# What the slope of a decaying layer field measures

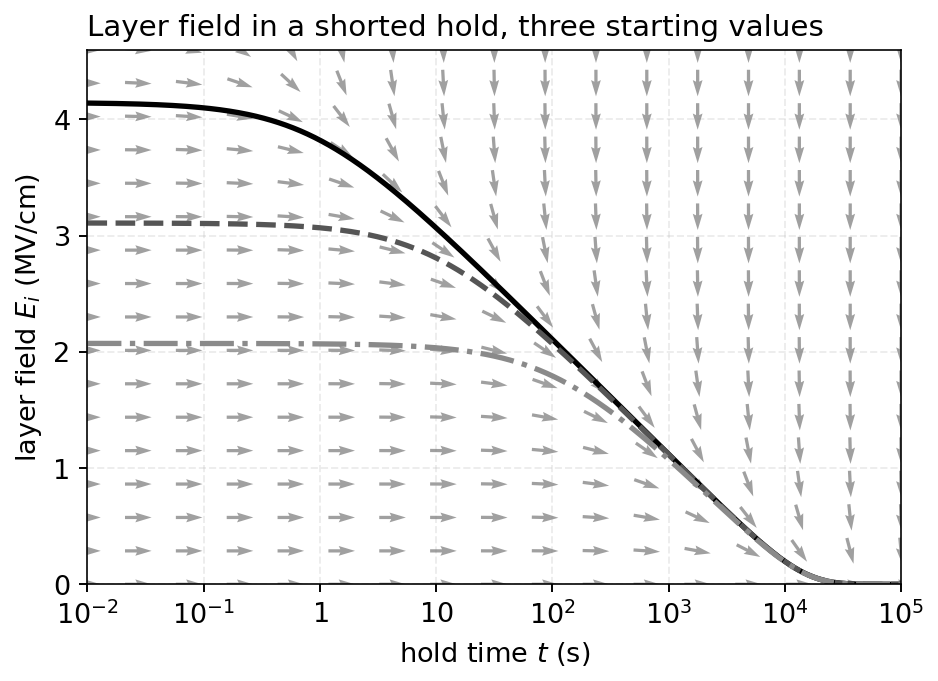

**Claim:** "The stronger the starting field, the more field is lost per decade of time. The slope therefore tells how hard the layer was driven at the start."

**Where the figure limits it:** Compare the solid and dashed curves between $10^2$ and $10^3$ s. They started far apart, yet here they descend almost as one line. Their starting fields survive only in the earlier part, as the height of the plateau and the time at which each curve bends.

The curves come from a model of a shorted ferroelectric capacitor with illustrative parameters. Charge crosses a thin, non-switching interface layer over a single barrier, stays at the far side and weakens the field $E_i$ that drove it. Well above zero field, the current falls by a factor $e$ whenever $E_i$ drops by a fixed amount $E_0$. On the straight part, each factor $e$ in time therefore costs the field one $E_0$, whatever its starting value.

That makes the slope a ruler. Read the solid curve at the two ends of that decade: the drop is close to 1.0 MV/cm, so

$$E_0\approx\frac{1.0}{\ln 10}\approx0.43\ \text{MV/cm}.$$

If the field lowers the forward barrier by half the work done on the charge, then $E_0=2k_BT/(e\ell)$, where $\ell$ is the distance crossed in one hop. At 300 K, $2k_BT/e=51.7$ mV, which gives $\ell\approx1.2$ nm. This is the layer's full thickness if the charge crosses in one step; with several equal hops, it is the length of each.

The dash-dotted curve shows where the ruler fails. Over the same decade it loses only about 0.7 MV/cm, which would give $\ell\approx1.7$ nm. The hop has not become longer: this curve is still coming out of its bend. A slope yields $\ell$ only after the bend and before the curve flattens towards zero, and a weak start leaves little room between the two.